Dear colleague,

You asked how the density of hexagonal BN islands on a metal depends on the rate at which material is supplied. For two-dimensional islands with critical size i and no desorption, at fixed deposited coverage, the answer is

N ∝ (F/D)^(i/(i+2)) · exp[Eᵢ/((i+2)kT)].

Here N is the number of islands per area, F the number of growth units supplied per area and time, D the diffusion coefficient of a single unit, and Eᵢ > 0 the binding energy of the critical cluster. I derive the law with its prefactor, then work out what it means for your plots, and end with numbers for a model BN layer.

PREMISES AND CONVENTIONS

The growth unit is one effective particle. For BN I let it carry one B and one N atom, and it moves and attaches as a whole. F counts these units after the surface reactions that make them, so it is a supply of units and not an impingement rate of precursor molecules. The surface has N₀ adsorption sites per area, all equivalent.

1. Units arrive at random at a constant rate F, from time t = 0 on an empty surface. None desorbs. The deposited coverage is therefore θ = Ft/N₀, in units per site.

2. Single units diffuse with coefficient D. Clusters of two or more units do not move.

3. A cluster of i units is critical: clusters up to this size fall apart and re-form fast enough to stay in equilibrium with the single units. A cluster of i+1 units or more never loses a unit. I call it an island.

4. An island captures single units at the rate σDn₁, where n₁ is the density of single units. A critical cluster captures them at the rate σᵢDn₁. The capture numbers σ and σᵢ are dimensionless, and I first take them as constants.

5. The coverage is low. The supply to the bare surface is set equal to F, and islands do not merge. The units held in unstable clusters of two or more are left out of the balance of single units.

The energy Eᵢ is the energy of i separated adsorbed units minus the energy of the critical cluster. A positive value thus means a bound cluster. For i = 1 the critical cluster is a single unit, and E₁ = 0.

THE DENSITY OF CRITICAL CLUSTERS

Let ε₁ be the energy of one adsorbed unit and μ the chemical potential shared by the single units and the unstable clusters. At low density these objects do not interact, and each kind follows ideal statistics. The mean number of single units per site is then

n₁/N₀ = exp[(μ − ε₁)/kT].

A critical cluster contains i units and has the energy iε₁ − Eᵢ. Let Cᵢ be the number of its distinct configurations per site, with vibrations taken to be the same for bound and separated units. Its mean number per site is

nᵢ/N₀ = Cᵢ exp[(iμ − iε₁ + Eᵢ)/kT].

The first relation, raised to the power i, removes μ from the second:

nᵢ/N₀ = Cᵢ (n₁/N₀)^i exp(Eᵢ/kT).   (1)

This is the Walton relation. Binding raises the number of critical clusters, which is why Eᵢ enters with a plus sign. For i = 1 it reduces to n₁ = n₁ with C₁ = 1.

THE RATE EQUATIONS

An island is born when a critical cluster captures one more unit. By premises 2 and 3 islands neither move nor decay, and by premise 5 they do not merge, so births alone change N:

dN/dt = σᵢ D n₁ nᵢ.

With relation (1) this becomes

dN/dt = b D n₁^(i+1),   b = σᵢ Cᵢ N₀^(1−i) exp(Eᵢ/kT).   (2)

Single units are supplied at the rate F. They are lost to existing islands at the rate σDn₁N, and each birth takes i+1 of them out of the population. Hence

dn₁/dt = F − σ D n₁ N − (i+1) b D n₁^(i+1).   (3)

There is no term −n₁/τ_des, since nothing desorbs. This is where complete condensation enters: each unit supplied ends in an island or remains on the surface.

REDUCED VARIABLES

I want the behaviour of (2) and (3) after the first islands have formed, without guessing which terms may be dropped. A choice of scales shows it. Define a time t₀ by

t₀^(i+3) = 1/(σ b D² F^(i+1)),

and write

t = t₀ s,   n₁ = F t₀ x,   N = y/(σ D t₀).

The left side of (3) is F dx/ds, and the capture term is σDn₁N = Fxy. In (2) the left side is (dy/ds)/(σDt₀²), while the right side is bD(Ft₀)^(i+1) x^(i+1). The definition of t₀ makes the two prefactors equal. The equations become

dx/ds = 1 − xy − (i+1) ε x^(i+1),
dy/ds = x^(i+1),   (4)

with x = y = 0 at s = 0 and one remaining parameter,

ε = 1/(σ D F t₀²).

Now hold the temperature and the coverage fixed, and let F/D decrease. From the definition of t₀,

F t₀ = [F²/(σ b D²)]^(1/(i+3)),

so the reduced time at coverage θ is s = θN₀/(Ft₀), which grows as (F/D)^(−2/(i+3)). The same substitution gives ε ∝ (F/D)^((i−1)/(i+3)). For i = 1 this is constant, and for larger i it decreases. The limit of small F/D at fixed coverage is therefore the limit of large s, with ε below some fixed bound ε_m.

THE LIMIT OF LARGE REDUCED TIME

Four steps give the limit. Each bound below uses ε_m and not the particular value of ε, so it holds throughout the approach to small F/D.

First, y grows without bound. Choose any Y > 0. As long as y ≤ Y,

dx/ds ≥ 1 − Yx − (i+1) ε_m x^(i+1).

The right side equals 1 at x = 0 and falls steadily with x, reaching zero at some positive x_Y. Starting from zero, x therefore reaches x_Y/2 in a finite time and cannot drop below it while y ≤ Y. From then on dy/ds ≥ (x_Y/2)^(i+1), so y passes Y in a finite time. Since y never decreases and Y was arbitrary, y → ∞.

Second, x tends to zero. Let y pass Y at the time s_Y. Afterwards dx/ds ≤ 1 − Yx, and integration gives

x ≤ 1/Y + x(s_Y) exp[−Y(s − s_Y)].

The exponential dies out, and Y can be chosen as large as we like. Hence x → 0.

Third, the product p = xy tends to 1. Its derivative is y dx/ds + x dy/ds, and with (4)

dp/ds = y (1 − p − r),   r = (i+1) ε x^(i+1) − x^(i+2)/y.

By the first two steps r → 0. Use the new variable u, defined by du = y ds, which grows without bound. Then dp/du = 1 − r − p. This is a relaxation at unit rate towards a target 1 − r that itself tends to 1, so p → 1.

In the original variables p = σDn₁N/F. The third step thus says that capture by islands balances the supply:

n₁ → F/(σ D N).   (5)

Fourth, the growth law follows. From the second equation in (4),

d(y^(i+2))/ds = (i+2) y^(i+1) x^(i+1) = (i+2) p^(i+1) → i+2.

The time average of a quantity that tends to a limit tends to the same limit. Therefore y^(i+2)/s → i+2, whatever happened in the initial stage.

THE ISLAND DENSITY

Put the scales back into y^(i+2) = (i+2)s:

N^(i+2) = (i+2) t / [(σD)^(i+2) t₀^(i+3)] = (i+2) b D t [F/(σD)]^(i+1).

Insert b from (2) and t = θN₀/F. The powers of D combine to D^(1−(i+1)) = D^(−i), and those of F to F^(i+1−1) = F^i. This leaves

N^(i+2) = (i+2) (σᵢ Cᵢ/σ^(i+1)) θ N₀^(2−i) (F/D)^i exp(Eᵢ/kT).

The root of order i+2 is the result:

N/N₀ = [(i+2) σᵢ Cᵢ θ/σ^(i+1)]^(1/(i+2)) · [F/(D N₀²)]^(i/(i+2)) · exp[Eᵢ/((i+2)kT)].   (6)

The ratio F/D has the dimension of one over area squared, so F/(DN₀²) is a pure number, as it must be. At fixed θ the first bracket does not depend on F or D, and the law stated at the top follows.

The exponent comes from a competition. At a given N, relation (5) makes n₁ proportional to F/D, and the number of births per deposited unit, bDn₁^(i+1)/F, is then proportional to (F/D)^i. But each new island also lowers n₁, by the factor 1/N in (5). The birth rate thus carries N^(−(i+1)), and integration over N turns this into the power i+2 on the left.

WHEN THE COEFFICIENTS CHANGE WITH COVERAGE

Islands get larger as they grow, and the bare area shrinks. Suppose that the supply to the bare surface is F·a(θ), and that σ and σᵢ are also functions of θ alone. Take the balance (5) as a premise from the start, with N = 0 at θ = 0. It now reads n₁ = Fa/(σDN). Since dθ = F dt/N₀, equation (2) becomes

N^(i+1) dN/dθ = Cᵢ N₀^(2−i) (F/D)^i exp(Eᵢ/kT) · a^(i+1) σᵢ/σ^(i+1).

The coverage appears in the last factor alone. Integration gives

N^(i+2) = (i+2) Cᵢ N₀^(2−i) (F/D)^i exp(Eᵢ/kT) · G(θ),
G(θ) = ∫₀^θ a^(i+1) σᵢ/σ^(i+1) dθ′,   (7)

provided the integral exists. The powers of F/D and the exponential are the same as before. For constant coefficients and a = 1, G = θσᵢ/σ^(i+1), and (7) returns (6).

As an example, let units that land on an island join it directly, so that a = 1 − θ, and keep the capture numbers constant. Then θ in (6) is replaced by [1 − (1−θ)^(i+2)]/(i+2).

WHAT THIS MEANS FOR YOUR PLOTS

Take a series of samples at one temperature and one deposited coverage, with different F. The slope of ln N against ln F is

χ = i/(i+2),   so that   i = 2χ/(1 − χ).

The samples must have the same coverage, and hence growth times proportional to 1/F. If you keep the growth time fixed instead, θ is itself proportional to F. The factor θ^(1/(i+2)) in (6) then adds 1/(i+2) to the slope, which becomes (i+1)/(i+2). If that slope were put into the formula for fixed coverage, it would give 2(i+1) in place of i.

For a temperature series, write D = D₀ exp(−E_d/kT), with E_d the diffusion barrier, and take D₀, Cᵢ and the capture numbers as independent of temperature. At fixed F and θ, the slope of ln N against 1/kT is

(Eᵢ + i E_d)/(i+2).

The slope is positive, so a hotter surface has fewer islands. It contains both energies, and E_d has to be known separately before Eᵢ can be extracted.

In a CVD reactor you may hold the precursor pressure P fixed and not F. Suppose that units form at the rate F = κ₀P exp(−E_κ/kT), with κ₀ constant. Then F^(i/(i+2)) brings in another exponential, and at fixed P and θ the slope becomes

(Eᵢ + i E_d − i E_κ)/(i+2).

An activated supply therefore works against the other two energies. If iE_κ exceeds Eᵢ + iE_d, the island density rises with temperature. At fixed temperature κ₀ and the exponential are constants, and a plot against ln P has the same slope χ as a plot against ln F.

A MODEL BN LAYER

Let the metal be at 1300 K, with units supplied at 0.01 per site and second, and let growth stop at the coverage θ = 0.05. This takes 5 s. The other parameters are assumed and describe a model, not a particular metal:

site density N₀ = 2 × 10¹⁵ cm⁻²
diffusion prefactor D₀ = 10⁻³ cm²/s
diffusion barrier E_d = 1.0 eV
critical size i = 2
binding energy of the pair E₂ = 0.6 eV
capture numbers σ = σ₂ = 5

The sites are assumed to form a triangular lattice, and the critical cluster is a pair of units on neighbouring sites. Each site has six neighbours and each pair is shared by two sites, so C₂ = 3.

The supply is F = 2.0 × 10¹³ cm⁻² s⁻¹, and the diffusion coefficient is D = 1.33 × 10⁻⁷ cm²/s. For i = 2, result (6) reads

N/N₀ = (12θ/σ²)^(1/4) · [F/(DN₀²)]^(1/2) · exp[E₂/(4kT)].

The three factors are 0.394, 6.14 × 10⁻⁶ and 3.82. Their product with N₀ gives

N = 1.84 × 10¹⁰ cm⁻².

The mean distance between islands, taken as N^(−1/2), is 73.7 nm, and an island holds on average θN₀/N = 5430 units.

The premises can be checked against these values. The reduced time is s = 5120, with ε = 0.0788. From (5), the density of single units is n₁ = 1.63 × 10⁹ cm⁻², a fraction 1.63 × 10⁻⁵ of all deposited units. Relation (1) gives a pair density n₂ = 8.49 × 10⁵ cm⁻², so pairs hold fewer units than the single ones do.

Births take up the fraction 3(dN/dt)/F of the supply. Since N grows as t^(1/4), dN/dt = N/(4t), and the fraction equals 3N/(4θN₀) = 1.38 × 10⁻⁴.

Equilibrium of the pairs can be tested as well. Let pairs form at the rate σ₁Dn₁², and let them be lost by break-up and by capture of a third unit. In equilibrium break-up alone balances formation. In the steady state with capture included, the pair density is lower than its equilibrium value by the factor 1/(1+ρ), where ρ = σ₂n₂/(σ₁n₁) and n₂ is the equilibrium value. With the further assumption σ₁ = σ₂, ρ = 5.19 × 10⁻⁴.

The loss of bare area can be included through a = 1 − θ. It multiplies N by 0.981.

In this model the slope of ln N against ln F at fixed coverage is 1/2: four times the supply gives twice the island density. At fixed F and θ, the slope of ln N against 1/kT is (E₂ + 2E_d)/4 = 0.650 eV.

The island density N is plotted against the supply per site, F/N₀, for the model layer at 1300 K, once at the fixed coverage θ = 0.05 and once at the fixed growth time of 5 s. Both curves are straight lines on logarithmic axes, but the one for fixed time is steeper, with slope 3/4 in place of 1/2. They cross at F/N₀ = 0.01 s⁻¹, where both conditions describe the same sample.

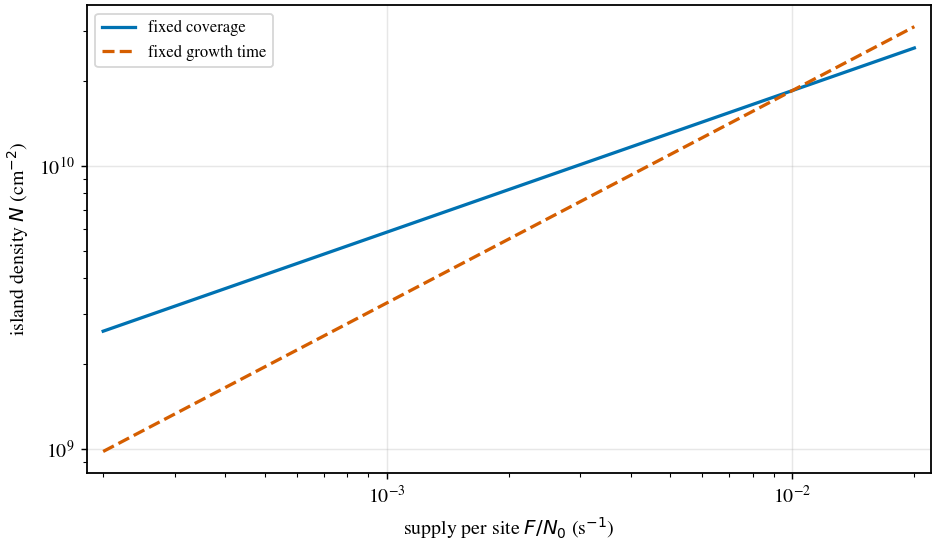

